\section*{The geminal Hessian of NEVPT2-F12 and its separability}

\textbf{Lecturer.} The geminal block of NEVPT2-F12 has the form $B\,G+X\,K$. The factors $B$ and $X$ belong to the external electrons, $G$ and $K$ to the holes. We work in orthonormal spin orbitals: core $i,j,k,l$; active $t,u,v,w,x,y,z$; external $\alpha,\beta,\gamma,\delta$, which span the whole complement of core and active space. Labels $p,q,r,s$ are core or active. The reference $|0\rangle$ has a filled core and empty external orbitals.

\textbf{Student.} Which zeroth-order Hamiltonian do you take? A one-electron Fock operator would be simpler.

\textbf{Lecturer.} The Dyall Hamiltonian, with $C$ a constant:
\begin{align}
H_D&=C+H_c+H_a+H_e,\\
H_c&=\sum_i\varepsilon_i a_i^\dagger a_i,\qquad H_e=\sum_{\alpha\beta}F_{\alpha\beta}a_\alpha^\dagger a_\beta,\\
H_a&=\sum_{xy}h_{xy}a_x^\dagger a_y+\tfrac12\sum_{xyzw}\langle xy|zw\rangle a_x^\dagger a_y^\dagger a_w a_z .
\end{align}
In $\langle xy|zw\rangle$ electron 1 occupies $x$ and $z$. The matrix $h$ contains the mean field of the core, and $F$ is Hermitian. The active part of $|0\rangle$ is an eigenfunction of $H_a$ with energy $E_a$, as a complete-active-space calculation gives it. The core part is an eigenfunction of $H_c$, and $H_e|0\rangle=0$. Hence
\begin{equation}
H_D|0\rangle=E_0|0\rangle .
\end{equation}
A one-electron Fock operator in place of $H_a$ would not have a general correlated active state as its eigenfunction, and the next steps use this property.

\subsection*{The geminal functions}

\textbf{Student.} And the geminals?

\textbf{Lecturer.} Let $f_{12}$ be the correlation factor, symmetric in the two electrons, and let $Q_{12}$ project onto external pairs. If conventional double excitations are treated separately, $Q_{12}$ also removes the pairs of the finite virtual basis. For a hole pair $r,s$ set
\begin{align}
w^{\alpha\beta}_{rs}&=\langle\alpha\beta|Q_{12}f_{12}|rs\rangle-\langle\beta\alpha|Q_{12}f_{12}|rs\rangle,\\
\Gamma_{rs}&=\tfrac12\sum_{\alpha\beta}w^{\alpha\beta}_{rs}\,a_\alpha^\dagger a_\beta^\dagger a_s a_r .
\end{align}
The matrix we want is
\begin{equation}
A_{pq,rs}=\langle0|\Gamma_{pq}^\dagger(H_D-E_0)\Gamma_{rs}|0\rangle .
\end{equation}

\textbf{Student.} That contains the total energy $E_0$. For a large system you subtract two large numbers.

\textbf{Lecturer.} The eigenvalue equation removes $E_0$ before any expectation value is taken. Since $\Gamma_{rs}H_D|0\rangle=E_0\Gamma_{rs}|0\rangle$,
\begin{equation}
A_{pq,rs}=\langle0|\Gamma_{pq}^\dagger[H_D,\Gamma_{rs}]|0\rangle .\label{comm}
\end{equation}

\subsection*{Separating externals and holes}

\textbf{Student.} The commutator still runs over eight operators. How do you split it?

\textbf{Lecturer.} An operator with an even number of fermion factors commutes with another even one on disjoint orbitals. So $H_e$ commutes with $a_sa_r$, while $H_c+H_a$ commutes with $a_\alpha^\dagger a_\beta^\dagger$:
\begin{equation}
[H_D,a_\alpha^\dagger a_\beta^\dagger a_sa_r]=[H_e,a_\alpha^\dagger a_\beta^\dagger]a_sa_r+a_\alpha^\dagger a_\beta^\dagger[H_c+H_a,a_sa_r].
\end{equation}
From $[H_e,a_\alpha^\dagger]=\sum_\gamma F_{\gamma\alpha}a_\gamma^\dagger$ the first term replaces the amplitudes $w_{rs}$ by
\begin{equation}
(\mathcal Fw_{rs})^{\gamma\delta}=\sum_\alpha F_{\gamma\alpha}w_{rs}^{\alpha\delta}+\sum_\beta F_{\delta\beta}w_{rs}^{\gamma\beta},
\end{equation}
which is again antisymmetric in $\gamma,\delta$.

\textbf{Student.} Then you need the overlap of two such functions. Does the factor $\tfrac12\cdot\tfrac12$ survive?

\textbf{Lecturer.} One factor of two comes back. The external orbitals are empty in $|0\rangle$, so their operators contract to
\begin{equation}
a_\delta a_\gamma a_\alpha^\dagger a_\beta^\dagger\;\to\;\delta_{\gamma\alpha}\delta_{\delta\beta}-\delta_{\gamma\beta}\delta_{\delta\alpha}.
\end{equation}
For antisymmetric amplitudes the two products contribute equally, and $\tfrac14\cdot2=\tfrac12$. Define
\begin{align}
X_{pq,rs}&=\tfrac12\sum_{\gamma\delta}(w_{pq}^{\gamma\delta})^*w_{rs}^{\gamma\delta},&
B_{pq,rs}&=\tfrac12\sum_{\gamma\delta}(w_{pq}^{\gamma\delta})^*(\mathcal Fw_{rs})^{\gamma\delta},\\
G_{pq,rs}&=\langle a_p^\dagger a_q^\dagger a_sa_r\rangle,&
K_{pq,rs}&=\langle a_p^\dagger a_q^\dagger[H_c+H_a,a_sa_r]\rangle .
\end{align}
Angle brackets without labels are expectation values in $|0\rangle$. Equation (\ref{comm}) becomes
\begin{equation}
\boxed{A_{pq,rs}=B_{pq,rs}G_{pq,rs}+X_{pq,rs}K_{pq,rs}}\label{main}
\end{equation}
The products are taken element by element, with no sum over $p,q,r,s$.

\subsection*{The hole matrix in its three classes}

\textbf{Student.} Can $K$ couple a core pair to an active pair?

\textbf{Lecturer.} No. $H_c$ and $H_a$ both conserve the number of core electrons, so $K$ and $G$ vanish unless both pairs contain equally many core holes.

Take two core holes first. From $[a_i^\dagger a_i,a_i]=-a_i$ we have $[H_c,a_i]=-\varepsilon_ia_i$, so
\begin{equation}
K_{ij,kl}=-(\varepsilon_i+\varepsilon_j)G_{ij,kl},\qquad G_{ij,kl}=\delta_{ik}\delta_{jl}-\delta_{il}\delta_{jk}.
\end{equation}
The Kronecker deltas make the set $\{k,l\}$ equal to $\{i,j\}$, which is why the energies may carry the labels $i,j$.

\textbf{Student.} With one core and one active hole, is it $-\varepsilon_i$ minus some active orbital energy?

\textbf{Lecturer.} A correlated active space supplies a matrix there. With $\gamma_{tu}=\langle a_t^\dagger a_u\rangle$, moving $a_j$ past two active operators costs no sign, so $G_{it,ju}=\delta_{ij}\gamma_{tu}$. The commutator splits into $[H_a,a_u]a_j+a_u[H_c,a_j]$, hence
\begin{equation}
K_{it,ju}=\delta_{ij}(\kappa_{tu}-\varepsilon_i\gamma_{tu}),\qquad \kappa_{tu}=\langle a_t^\dagger[H_a,a_u]\rangle .\label{ca}
\end{equation}
Here $\kappa$ is the one-hole Koopmans matrix. To evaluate it, move $a_u$ through the creation operators of $H_a$. Each anticommutator removes one of them, and the two equal contributions of the interaction cancel its factor $\tfrac12$:
\begin{equation}
[H_a,a_u]=-\sum_yh_{uy}a_y-\sum_{yzx}\langle uy|zx\rangle a_y^\dagger a_xa_z .\label{one}
\end{equation}
Therefore
\begin{equation}
\kappa_{tu}=-\sum_yh_{uy}\gamma_{ty}-\sum_{yzx}\langle uy|zx\rangle G_{ty,zx}.
\end{equation}

\textbf{Student.} For two active holes you then add two Koopmans matrices, I suppose.

\textbf{Lecturer.} The holes interact, so that sum misses terms. Write $[H_a,a_wa_v]=[H_a,a_w]a_v+a_w[H_a,a_v]$ and insert (\ref{one}) twice. In the second part $a_wa_y^\dagger=\delta_{wy}-a_y^\dagger a_w$ restores normal order. With the three-body matrix
\begin{equation}
G^{(3)}_{tuy,abc}=\langle a_t^\dagger a_u^\dagger a_y^\dagger a_ca_ba_a\rangle
\end{equation}
for active $a,b,c$, this gives
\begin{align}
K_{tu,vw}={}&-\sum_y\left(h_{wy}G_{tu,vy}+h_{vy}G_{tu,yw}\right)-\sum_{zx}\langle vw|zx\rangle G_{tu,zx}\nonumber\\
&-\sum_{yzx}\langle wy|zx\rangle G^{(3)}_{tuy,vzx}+\sum_{yzx}\langle vy|zx\rangle G^{(3)}_{tuy,zxw}.\label{aa}
\end{align}

\textbf{Student.} The last two signs differ. Is that a slip?

\textbf{Lecturer.} Exchange $v$ and $w$. The operator $a_wa_v$ changes sign, so $K$ must as well. The operator strings of the two terms are $a_xa_za_v$ and $a_wa_xa_z=a_xa_za_w$. The exchange turns each term into minus the other, as required.

\textbf{Student.} Why is there no four-body matrix? The bare element $\langle a_t^\dagger a_u^\dagger H_aa_wa_v\rangle$ has four creation operators.

\textbf{Lecturer.} The commutator keeps those terms in which $H_a$ shares at least one contraction with the pair $a_wa_v$. One contraction removes a creation and an annihilation operator, which leaves three of each. This is the sense in which the commutator is connected.

\subsection*{Separated fragments}

\textbf{Student.} Connected or not, I want to see the energy add up.

\textbf{Lecturer.} We take the second-order functional of the geminal space, with $H$ the full Hamiltonian:
\begin{equation}
J[T]=\langle T^\dagger[H_D,T]\rangle+2\,\mathrm{Re}\,\langle T^\dagger H\rangle,\qquad T=\sum_{r<s}c_{rs}\Gamma_{rs}.\label{hyl}
\end{equation}
Replacing $H$ by $H-H_D$ changes nothing, because $\langle T^\dagger H_D\rangle=E_0\langle T^\dagger\rangle=0$. We assume $H_D-E_0$ positive on the space of the functions $\Gamma_{rs}|0\rangle$, so that $J$ has a minimum, which is the energy correction.

Now let the system consist of fragments $L$ and $R$ at infinite separation, under these premises:
\begin{enumerate}
\item Every orbital belongs to one fragment, and $H=H^L+H^R$, $H_D=H_D^L+H_D^R$.
\item The correlation factor vanishes at infinite distance, so $w_{rs}=0$ for $r$ and $s$ on different fragments. For $r,s$ on one fragment the external orbitals lie there too.
\end{enumerate}
Then $T=T_L+T_R$. Even operators on disjoint orbitals commute, so $[H_D^R,T_L]=0$ and
\begin{equation}
[H_D,T]=[H_D^L,T_L]+[H_D^R,T_R].
\end{equation}

\textbf{Student.} The cross term $\langle T_L^\dagger[H_D^R,T_R]\rangle$ remains. You will factorise it, but singlet H$_2$ at dissociation is not a product of two atomic states.

\textbf{Lecturer.} No factorisation is needed. The state $T_L|0\rangle$ has two electrons in external orbitals of $L$. The state $[H_D^R,T_R]|0\rangle$ has none there. They are orthogonal, so the cross term is zero for an entangled reference as well. The same argument gives $\langle T_L^\dagger H^R\rangle=0$. Thus
\begin{equation}
\boxed{J[T_L+T_R]=J_L[T_L]+J_R[T_R]}\label{add}
\end{equation}
The amplitudes of $L$ and $R$ are independent, so the minima add. Fixed amplitudes give additivity directly.

\textbf{Student.} But $J_L$ is evaluated in the entangled state. Is it the value of the isolated fragment?

\textbf{Lecturer.} $J_L$ depends on the reduced density operator $\rho_L$. Suppose $\rho_L$ mixes the components $M$ of one spin multiplet of the isolated fragment, and $H^L$, $H_D^L$ and $T_L$ are spin scalars. By the Wigner--Eckart theorem each operator $O$ in $J_L$ has $\langle M|O|M'\rangle=o\,\delta_{MM'}$, so $\mathrm{tr}(\rho_LO)=o$. This is the value in any one component.

\subsection*{H$_2$ with two electrons in two orbitals}

\textbf{Student.} Show me H$_2$, then. There both holes are active, and you need $G^{(3)}$.

\textbf{Lecturer.} Two active electrons give $a_ca_ba_a|0\rangle=0$, so $G^{(3)}=0$. There is a shortcut as well: $a_wa_v|0\rangle$ has an empty active space, on which $H_a$ gives zero. With $H_a|0\rangle=E_a|0\rangle$,
\begin{equation}
K_{tu,vw}=-E_a\,G_{tu,vw},\qquad A_{tu,vw}=(B_{tu,vw}-E_aX_{tu,vw})\,G_{tu,vw}.\label{two}
\end{equation}

Take a model of the active space with one orthonormal orbital on each atom, $L$ and $R$. Its assumed parameters are the site energy $-D$ with $D=13$ eV, the repulsion $U=16$ eV of two electrons on one site, and the hopping element $-\tau$. The assumed values of $\tau$ are 3 eV, 1 eV and 0.1 eV, and a decreasing $\tau$ represents the stretching of the bond. The covalent singlet $|c\rangle$ and the symmetric ionic state $|n\rangle$ are
\begin{align}
|c\rangle&=\tfrac1{\sqrt2}\left(a_{L\uparrow}^\dagger a_{R\downarrow}^\dagger+a_{R\uparrow}^\dagger a_{L\downarrow}^\dagger\right)|\mathrm{vac}\rangle,\\
|n\rangle&=\tfrac1{\sqrt2}\left(a_{L\uparrow}^\dagger a_{L\downarrow}^\dagger+a_{R\uparrow}^\dagger a_{R\downarrow}^\dagger\right)|\mathrm{vac}\rangle .
\end{align}
Each of the two terms of $|c\rangle$ hops into both ionic configurations, so $\langle n|H_a|c\rangle=-2\tau$. The diagonal elements are $-2D$ and $-2D+U$. With $W=\sqrt{U^2+16\tau^2}$ the lower root and its ionic weight $P$ are
\begin{equation}
E_a=-2D+\tfrac12(U-W),\qquad P=\tfrac12\left(1-\frac UW\right).
\end{equation}

\textbf{Student.} And the geminals in this model?

\textbf{Lecturer.} We assume a correlation factor so short-ranged that a geminal arises from two electrons on the same site. The two geminals do not overlap and are not coupled by $F$. Scale them to $X=1$. Assume $B=b=100$ eV for each, and a coupling $V=4$ eV of each to its own doubly occupied site, with no other couplings. These three values are kept fixed as $\tau$ changes.

Each site is doubly occupied with probability $G=P/2$. The part of $H$ that lifts a pair into external orbitals has the structure of $\Gamma_{rs}$, so its overlap with a geminal is $VG$. By symmetry both sites have the same real amplitude $c$:
\begin{equation}
J=2\cdot\frac P2\left[(b-E_a)c^2+2Vc\right].
\end{equation}
Setting the derivative to zero gives $c=-V/(b-E_a)$, and
\begin{equation}
E_{\mathrm{F12}}=-\frac{P\,V^2}{b-E_a}.\label{final}
\end{equation}

\begin{center}
\begin{tabular}{ccccc}
$\tau$ (eV) & $P$ (\%) & $E_a$ (eV) & $K$ per site (eV) & $E_{\mathrm{F12}}$ (meV)\\ \hline
3 & 10 & −28.00 & 1.40 & −12.5\\
1 & 1.49 & −26.25 & 0.196 & −1.89\\
0.1 & 0.0156 & −26.00 & 0.00203 & −0.0198
\end{tabular}
\end{center}

\textbf{Student.} Your $K$ falls towards zero, yet removing two electrons costs $2D$ even at dissociation.

\textbf{Lecturer.} $K$ carries the probability of finding the pair. The removal energy is the ratio $K/G=-E_a$, and it tends to $2D$ for $\tau\to0$. The correction itself follows from $W=U+8\tau^2/U+\dots$, which gives $P\to4\tau^2/U^2$ and
\begin{equation}
E_{\mathrm{F12}}\to-\frac{4\tau^2V^2}{U^2(b+2D)}\to0 .
\end{equation}
Equation (\ref{add}) demands the same limit. Each isolated atom has one electron, so $a_sa_r$ annihilates its state and $J_L=J_R=0$. The singlet stays entangled as $\tau\to0$, and its correction still becomes the sum of the two atomic corrections, $0+0$.

$E_{\mathrm{F12}}$ from equation (\ref{final}) is plotted against $\tau$ together with its limiting form for small $\tau$, with $D=13$ eV, $U=16$ eV, $b=100$ eV and $V=4$ eV held fixed. The two curves merge and go to zero as the bond is stretched, that is, towards the left. At $\tau=3$ eV the limiting form gives −17.9 meV, where the full expression gives −12.5 meV.

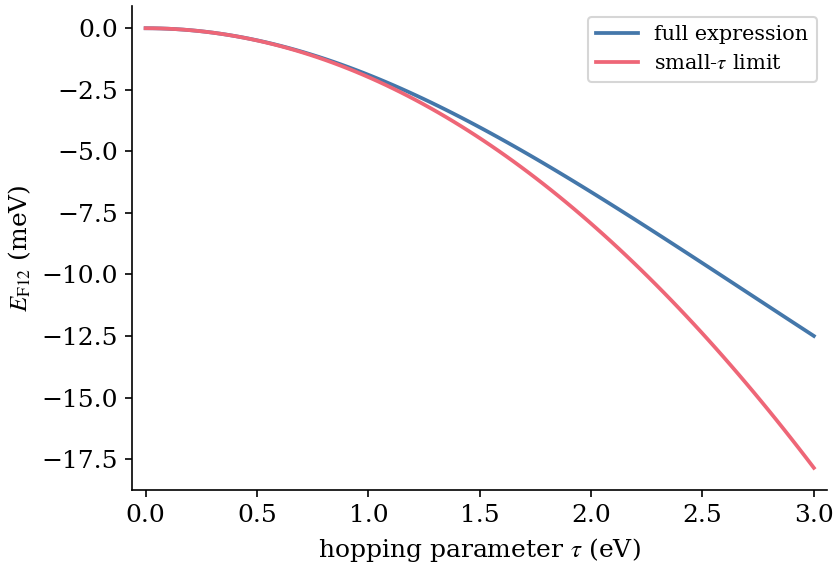

